Skew minimum and barrier ratio from lone-pair to σ* delocalisation in H₂S₂

The result under comment

E(φ) = (V₁/2)(1 + cos φ) − V₂ sin²φ, with V₂ = 4F₀²/Δ
cos φ₀ = −V₁/(4V₂), if V₂ > 0 and |V₁| < 4V₂
B(cis)/B(trans) = tan⁴(φ₀/2)

Here φ is the H–S–S–H dihedral angle, φ = 0 is the cis form and φ = π the trans form. F₀ is the largest coupling between a p lone pair on one sulfur atom and the S–H antibonding orbital σ* on the other. Δ > 0 is the energy of σ* minus that of the lone pair. B(cis) and B(trans) are the energies of the two planar forms above the skew minimum.

Comment 1. On the premises

Put S1 at the origin and S2 on the positive z axis at distance R. Let χ be the azimuth about this axis. H1 has azimuth 0 and H2 has azimuth φ.

(a) The rotation is rigid. Bond lengths and bond angles stay fixed, and each half of the molecule carries its orbitals along unchanged.

(b) The orbitals obey an effective one-electron operator h. It is unchanged by rotation about z, by reflection in any plane that contains z, and by a half turn that exchanges S1 and S2. The delocalisation energy is the change in the sum of filled orbital energies, with two electrons in each.

(c) Off-diagonal elements between different orbitals are small compared with Δ, and terms up to second order in them are kept.

(d) The rest of the torsional energy is (V₁/2)(1 + cos φ), with V₁ independent of φ. A positive V₁ places cis above trans by V₁.

Comment 2. On "the coupling goes as sin φ"

The p lone pair n₁ on S1 stands perpendicular to the plane H1–S1–S2. That plane contains the azimuth 0, so the orbital has the form

n₁ = g(ρ, z) sin χ,

where ρ is the distance from the axis. The antibonding orbital σ₂* of the bond S2–H2 is symmetric under reflection in the plane S1–S2–H2, which has azimuth φ. It is therefore even in χ − φ and has the expansion

σ₂* = Σₘ fₘ(ρ, z) cos m(χ − φ), m = 0, 1, 2, …

By premise (b), h changes the factors fₘ but leaves the angular factors as they are. Write the new factors as (hf)ₘ. The angular integral over a full turn is zero for every m other than 1, because sin χ is orthogonal to both cos mχ and sin mχ in those cases. For m = 1,

∫ sin χ cos(χ − φ) dχ = cos φ ∫ sin χ cos χ dχ + sin φ ∫ sin²χ dχ = π sin φ.

Hence

⟨n₁|h|σ₂*⟩ = π sin φ ∫∫ g (hf)₁ ρ dρ dz.

The double integral does not contain φ. The sine thus follows from symmetry, and no assumption about the hybridisation of the S–H bond was needed. The part of σ₂* centred on hydrogen is included as well.

The same argument without h gives the overlap ⟨n₁|σ₂*⟩ the same factor sin φ. Setting φ = 0 in the angular integral shows that n₁ does not couple to σ₁*, the antibonding orbital of the S–H bond on its own atom.

The coupling changes sign with φ. The energy will contain its square, so left-handed and right-handed forms have the same energy.

Comment 3. On "F²/Δ" when the orbitals overlap

Let εₙ be the lone-pair energy and εₙ + Δ the energy of σ*. Let H be the matrix element of h between them and s their overlap. The levels E of this pair satisfy

(εₙ − E)(εₙ + Δ − E) = (H − E s)².

Write the lower level as E = εₙ − δ. Then

δ(Δ + δ) = (H − εₙ s + δ s)².

H and s are of first order, so δ is of second order and the product δs is of third order. To second order this leaves

δ = F²/Δ, with F = H − εₙ s.

The coupling that belongs in the result is therefore F and not H alone. With H alone, a shift of the energy zero would change the answer. In F such a shift cancels, because it adds the same quantity to H and to εₙ s. Both parts of F vary as sin φ by Comment 2, so F = F₀ sin φ.

For orthonormal orbitals s = 0, and the equation becomes δ² + Δδ − F² = 0. Its positive root is

δ = √(Δ²/4 + F²) − Δ/2.

The same equation can be written δ = F²/(Δ + δ). For F ≠ 0 it follows that δ < F²/Δ, so the second-order formula overestimates the lowering in this case. This inequality is used again in Comment 11.

Comment 4. On "per interaction"

The lone pair holds two electrons and σ* is empty. One interaction therefore lowers the energy by

2δ = (2F₀²/Δ) sin²φ.

H₂S₂ has two such interactions: n₁ with σ₂*, and n₂ with σ₁*. A half turn about the axis that is perpendicular to z, passes through the midpoint of S1–S2 and has azimuth φ/2 exchanges the two halves of the molecule at every φ. By premise (b) it leaves h unchanged, so both interactions have the same F² and the same Δ.

They also add. The sum of the filled energies belongs to a set of levels separated from the empty ones by the gap Δ, so it can be expanded in the off-diagonal elements even though n₁ and n₂ are degenerate. A second-order term contains two such elements, which must lead from one orbital to another and back. Products that mix two different pairs do not close in this way. The second-order energy is thus a sum over pairs, and

E(deloc) = −V₂ sin²φ, V₂ = 2 × 2F₀²/Δ = 4F₀²/Δ.

The V₂ in the condition for the minimum is this total. Inserting the value for one interaction would double cos φ₀.

A convention also needs care here. Since sin²φ = (1 − cos 2φ)/2, a torsional series with the term (W₂/2)(1 − cos 2φ) has W₂ = −V₂. A positive V₂ in the present text is a negative twofold coefficient in that series.

Comment 5. On the source of a onefold term

Premise (d) can be met by a simple electrostatic model. Represent the two S–H bonds by point dipoles at S1 and S2. Let both have the transverse component t, directed at azimuths 0 and φ, and let their axial components be a₁ and a₂. Their scalar product is t² cos φ + a₁a₂, so the dipole–dipole energy in vacuum is

[t² cos φ + a₁a₂ − 3a₁a₂]/(4πε₀R³) = [t² cos φ − 2a₁a₂]/(4πε₀R³).

The axial part is constant under rotation. Comparison with (V₁/2) cos φ gives

V₁ = 2t²/(4πε₀R³) > 0.

In this model the transverse dipoles are parallel in the cis form and antiparallel in the trans form, and trans is favoured. The derivation below uses the form of the onefold term and allows either sign of V₁.

Comment 6. On other contributions with the same angular form

A twofold term does not by itself prove delocalisation into σ*. The first of two further contributions shows this.

First, the filled lone pairs n₁ and n₂ overlap each other. With n₂ proportional to sin(χ − φ), the angular integral of sin χ sin(χ − φ) is π cos φ. Their overlap is therefore S = S₀ cos φ and their matrix element of h is β = β₀ cos φ. The two levels of this pair are (εₙ + β)/(1 + S) and (εₙ − β)/(1 − S). With two electrons in each, the energy change is

2(εₙ + β)/(1 + S) + 2(εₙ − β)/(1 − S) − 4εₙ = −4S(β − εₙS)/(1 − S²).

To second order this equals K cos²φ, with K = −4S₀(β₀ − εₙS₀). If β₀ − εₙS₀ and S₀ have opposite signs, K is positive and the filled pairs repel. Because K cos²φ = K − K sin²φ, the repulsion adds K to the coefficient V₂.

Second, consider a filled lone pair built from s and p functions on S1 that lies in the plane H1–S1–S2. About the z axis it has components with m = 0 and m = 1, both even in χ. Its coupling to σ₂* is therefore a + b cos φ. Let Δ′ be the corresponding gap. Two such interactions, one from each sulfur atom, contribute

−4(a + b cos φ)²/Δ′ = −4(a² + b²)/Δ′ − (8ab/Δ′) cos φ + (4b²/Δ′) sin²φ.

This changes V₁ by −16ab/Δ′ and V₂ by −4b²/Δ′, apart from a constant. This coupling thus lowers V₂ and can also shift the balance between cis and trans.

Apart from the condition in orbital parameters in Comment 8, the steps from Comment 7 to Comment 10 use the form of E(φ) alone. They remain valid with the summed coefficients, provided that the summed V₂ is positive. The torsional curve then determines the sums and not their separate sources. In the numerical illustration V₂ is taken from the p lone pairs and σ* alone.

Comment 7. On finding the minimum without losing a solution

Setting dE/dφ = 0 gives

−sin φ (V₁/2 + 2V₂ cos φ) = 0.

Dividing by sin φ would discard the planar forms, which are also stationary. Completing the square keeps all of them in view. Let u = cos φ and c = −V₁/(4V₂). Since sin²φ = 1 − u²,

E = V₂u² + (V₁/2)u + V₁/2 − V₂.

From the definition of c, V₁/2 = −2V₂c. Substitution gives

E = V₂(u² − 2cu) − 2V₂c − V₂
  = V₂(u − c)² − V₂(1 + c)².

For V₂ > 0 this is an upward parabola in u, and u runs from −1 to 1. If |c| < 1, its vertex lies inside that interval. The lowest energy is then reached at

cos φ₀ = c = −V₁/(4V₂).

One value of the cosine corresponds to the two angles φ₀ and −φ₀. These are the two mirror-image skew forms. From here on φ₀ denotes the angle between 0 and π.

Comment 8. On the condition |V₁| < 4V₂

The condition |c| < 1 is the same as |V₁| < 4V₂. In terms of the orbital parameters it reads

|V₁| < 16F₀²/Δ.

If V₁ ≥ 4V₂, then c ≤ −1 and the parabola rises over the whole interval from u = −1 to u = 1. The minimum is then the trans form. If V₁ ≤ −4V₂, then c ≥ 1, the parabola falls over the whole interval, and the minimum is the cis form.

Within the condition, both planar forms are maxima of E(φ). Moving φ away from 0 lowers u from 1 towards c, and moving φ away from π raises u from −1 towards c. Both motions reduce (u − c)². The planar forms are therefore the tops of the two barriers between the mirror-image minima.

The condition |V₁| < 4V₂ for a skew minimum is illustrated by plotting E(φ)/V₂ over a full turn for four fixed values of V₁/V₂, with the trans form in the middle and at zero energy. As V₁ grows from zero, the two mirror-image minima move towards trans and the barrier between them there shrinks, while the cis barrier rises. At V₁ = 4V₂ the minima have merged, and only the trans minimum is left.

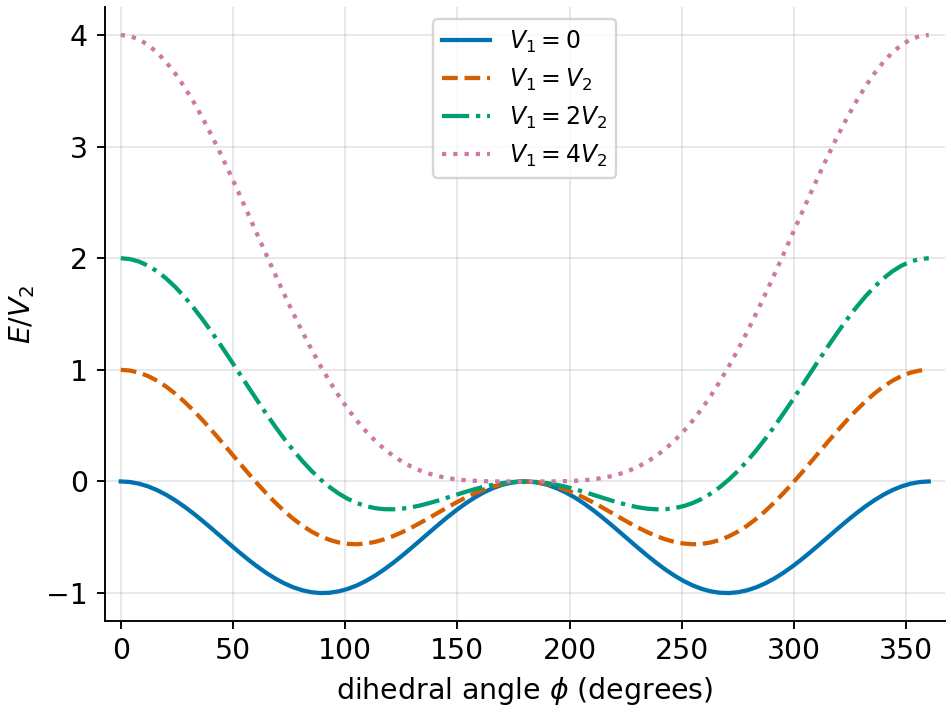

Comment 9. On the barrier ratio

At the minimum the square in Comment 7 vanishes. The energy above the minimum is thus V₂(u − c)² at any angle. With u = 1 for cis and u = −1 for trans,

B(cis) = V₂(1 − c)²
B(trans) = V₂(1 + c)².

V₂ cancels in the quotient:

B(cis)/B(trans) = [(1 − cos φ₀)/(1 + cos φ₀)]².

The half-angle formulas are 1 − cos φ₀ = 2 sin²(φ₀/2) and 1 + cos φ₀ = 2 cos²(φ₀/2). The bracket is therefore tan²(φ₀/2), and its square is

B(cis)/B(trans) = tan⁴(φ₀/2).

The fourth power has two origins: the half-angle formula supplies one square and the parabola supplies the other. The ratio exceeds 1 when φ₀ > π/2, which by Comment 7 means V₁ > 0.

The difference of the barriers gives a check:

B(cis) − B(trans) = −4V₂c = V₁.

This is the energy of cis above trans, as premise (d) requires.

The relations can also be inverted. The square roots of the barriers are √V₂(1 − c) and √V₂(1 + c), both positive. Their sum is 2√V₂, so

V₂ = [√B(cis) + √B(trans)]²/4, V₁ = B(cis) − B(trans).

Two barriers thus fix both coefficients, and the position of the minimum then serves as an independent test of the two-term form.

Comment 10. On a dihedral angle near π/2

Write φ₀ = π/2 + η. Then cos φ₀ = −sin η, and the condition for the minimum becomes

sin η = V₁/(4V₂).

A dihedral angle near π/2 means that |V₁| is small compared with 4V₂. The ratio becomes

[(1 + sin η)/(1 − sin η)]² = 1 + 4η + terms of order η².

To first order, each degree beyond π/2 raises the ratio by 7.0 percentage points. A small displacement of the minimum is thus accompanied by a fourfold larger relative difference of the barriers, with η in radians.

Comment 11. A numerical illustration for H₂S₂

Take a model of H₂S₂ with orthonormal orbitals and three assumed parameters: a coupling F₀ = 0.7 eV, a gap Δ = 8 eV and a onefold coefficient V₁ = 0.05 eV. The results belong to this model.

One interaction contributes 2F₀²/Δ = 122 meV. The two together give

V₂ = 4F₀²/Δ = 245 meV.

The condition for a skew minimum is met, since 4V₂ = 980 meV is larger than V₁ = 50 meV. The minimum follows from

cos φ₀ = −V₁/(4V₂) = −0.0510
φ₀ = 92.92°.

The barriers are

B(cis) = V₂(1 − cos φ₀)² = 271 meV
B(trans) = V₂(1 + cos φ₀)² = 221 meV.

Their difference is 50 meV, which is V₁. Their ratio is

B(cis)/B(trans) = tan⁴(φ₀/2) = 1.227.

The second-order step can be tested within the model. Set the couplings n₁–n₂ and σ₁*–σ₂* to zero. The four orbitals then separate into two independent pairs, and the closed root of Comment 3 gives

E(φ) = (V₁/2)(1 + cos φ) − 4[√(Δ²/4 + F₀² sin²φ) − Δ/2].

This curve agrees with the second-order one at φ = 0 and φ = π, and it lies above it at every angle between, because δ < F²/Δ. Its minimum is therefore higher, and both barriers are lower. Their difference remains V₁, so their ratio, 1 + V₁/B(trans), is larger.

Numerical minimisation of this curve gives φ₀ = 92.97°, B(cis) = 269 meV, B(trans) = 219 meV and a barrier ratio of 1.229. For the assumed parameters, the skew minimum and the higher cis barrier both survive when the second-order step is replaced by the closed root.